Dear colleague,

The compressive stress peak of your gold film on fused silica can be located from a short formula, which assumes that the film loses no stress before the peak. Dropping that assumption lowers the predicted peak by $M\,\Delta\alpha\,kT_*^2/Q$ to first order. The symbols and the proof follow.

**The balance**

Tension counts as positive. The film is thin and its thick substrate dictates the in-plane strain. The biaxial modulus $M$ and the expansion mismatch $\Delta\alpha=\alpha_\text{film}-\alpha_\text{sub}>0$ are constants. The film is stress-free at $T_0$, is heated at a constant rate $r>0$, and relaxes linearly with

$$\tau(T)=\tau_0\,e^{Q/kT}.$$

Thermal mismatch builds up compression and relaxation removes it:

$$\frac{d\sigma}{dt}=-M\,\Delta\alpha\,r-\frac{\sigma}{\tau(T)}.$$

I measure the compression in kelvin by writing $\sigma=-M\,\Delta\alpha\,u$. With $dT=r\,dt$,

$$\frac{du}{dT}=1-\frac{u}{r\tau(T)},\qquad u(T_0)=0 .$$

At a stationary point $T_p$ the right-hand side vanishes, so

$$u(T_p)=r\tau(T_p),\qquad |\sigma|_{\max}=M\,\Delta\alpha\,r\,\tau(T_p).$$

There $u''=u\,\tau'/(r\tau^2)<0$, because $\tau$ falls with temperature. Every stationary point is therefore a maximum, and there can be at most one. Nothing has been assumed so far about how steep $\tau(T)$ is.

**Where the assumption enters**

The peak condition contains the unknown $T_p$. Integrating the balance from $T_0$ to $T_p$ gives a second relation:

$$u(T_p)=T_p-T_0-I,\qquad I=\int_{T_0}^{T_p}\frac{u}{r\tau}\,dT .$$

The integral $I$ is the stress already lost on the way up, in kelvin. The short formula sets $I=0$. Its estimate $T_*$ of the peak temperature then solves

$$r\tau(T_*)=T_*-T_0\equiv L .$$

**The loss before the peak**

Define

$$w=\frac{kT_*^2}{Q},\qquad \varepsilon=\frac{w}{L}=\frac{kT_*^2}{Q\,(T_*-T_0)} .$$

With $x=T-T_*$, the Arrhenius law reads

$$\frac{1}{r\tau}=\frac1L\exp\!\left(\frac{x}{w}\,\frac{T_*}{T}\right).$$

Below $T_*$ we have $x\le0$ and $T_*/T\ge1$, so $1/(r\tau)\le e^{x/w}/L$. Also $0\le u\le T-T_0\le L$ there, since $u$ starts at zero and its slope never exceeds 1. The loss up to $T_*$ is therefore less than

$$\int_{-\infty}^{0}e^{x/w}\,dx=w ,$$

which gives $L-w<u(T_*)<L$.

At $T_*$ the value $u$ is still below $r\tau=L$, so $u$ is still rising and the peak lies above $T_*$. It exists if $r\tau_0<L-w$: $u$ rises from above $L-w$, while $r\tau$ falls towards $r\tau_0$, so the two must meet. Since $r\tau(T_p)<r\tau(T_*)$, the peak obeys

$$L-w<u(T_p)<L .$$

To obtain the first correction itself, let $\varepsilon\to0$ at fixed $T_0$ and $T_*$, adjusting $\tau_0$ to keep $r\tau(T_*)=L$. Put $x=wy$. For fixed $y\le0$, $u/L\to1$ and the exponent tends to $y$, so the loss up to $T_*$ becomes

$$w\int_{-\infty}^{0}e^{y}\,dy=w ,$$

with relative corrections of order $\varepsilon$. Between $T_*$ and $T_p$ the integrand $u/(r\tau)$ is at most 1, so this stretch adds no more than $T_p-T_*$. The bracket on $u(T_p)$ makes that shift small: from $r\tau(T_p)\simeq L\,e^{-(T_p-T_*)/w}$ and $r\tau(T_p)\simeq L-w$,

$$T_p-T_*\simeq w\varepsilon=\frac{w^2}{L}.$$

Hence $I=w$ to first order, and

$$|\sigma|_{\max}=M\,\Delta\alpha\left[\,T_*-T_0-\frac{kT_*^2}{Q}+O\!\left(\frac{w^2}{L}\right)\right].$$

The peak height changes at first order in $\varepsilon$, by the fraction $-\varepsilon$. The peak temperature moves by a further factor $\varepsilon$ less than $w$.

**Your film at 2 K/min**

I take a gold film with an assumed (111) fibre texture, stress-free at 300 K. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. Equal in-plane strains and zero traction on the (111) surface give

$$M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}},$$

which is 190 GPa. The expansion of gold is 14.2 ppm/K at 293 K (Kaye and Laby Online). For the substrate I use an assumed 0.5 ppm/K. The relaxation law has an assumed $Q=$ 1.2 eV and an assumed $\tau_0=$ 10⁻¹² s. The results below therefore belong to this model, not to your particular film.

The short formula puts the peak at $T_*=$ 391.7 K. The width is $w=$ 11.0 K and $\varepsilon=$ 0.120. For comparison, I also solved the full balance numerically with the same parameters:

| Treatment | Peak $u$ (K) | Peak compression (MPa) |
|---|---:|---:|
| No loss before the peak, $L$ | 91.7 | 239 |
| First correction, $L-w$ | 80.7 | 210 |
| Full balance | 82.9 | 216 |

The first correction is thus 28.7 MPa, or 12.0% of the uncorrected peak. It slightly overshoots, as the lower bound requires, but leaves less than half of the original error. The full balance places the maximum at 392.8 K, a shift of 1.1 K from $T_*$; the estimate $w^2/L$ gives 1.3 K.

The compression $u$, in kelvin, is plotted against temperature near the peak for heating at 2 K/min from $T_0=$ 300 K, with $Q=$ 1.2 eV and $\tau_0=$ 10⁻¹² s. The line without loss meets $r\tau(T)$ at $T_*$, whereas the full solution meets it slightly later and much lower, at its maximum. That maximum lies just above the first-order value $L-w$.

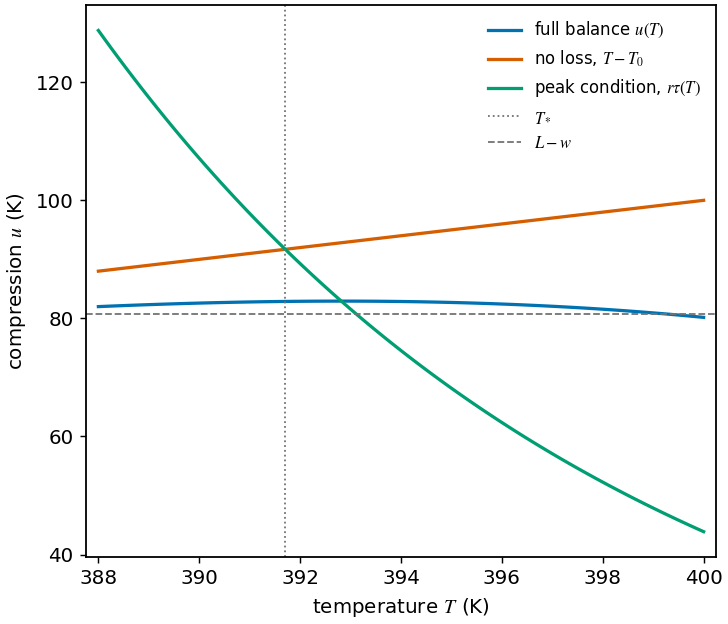

**What this gives you from a measured curve**

If you know $M\,\Delta\alpha$, the peak height gives $u(T_p)$, and $\tau(T_p)=u(T_p)/r$ follows without the steepness assumption. The shortfall from the elastic line gives the activation energy to first order:

$$Q\simeq\frac{kT_p^2}{T_p-T_0-u(T_p)} .$$

Applied to the full solution of the model, this returns 1.34 eV, against the 1.2 eV put in. The difference comes from the higher orders in $\varepsilon$. You can remove it by fitting the full balance to the heating curve, with this estimate as the starting value.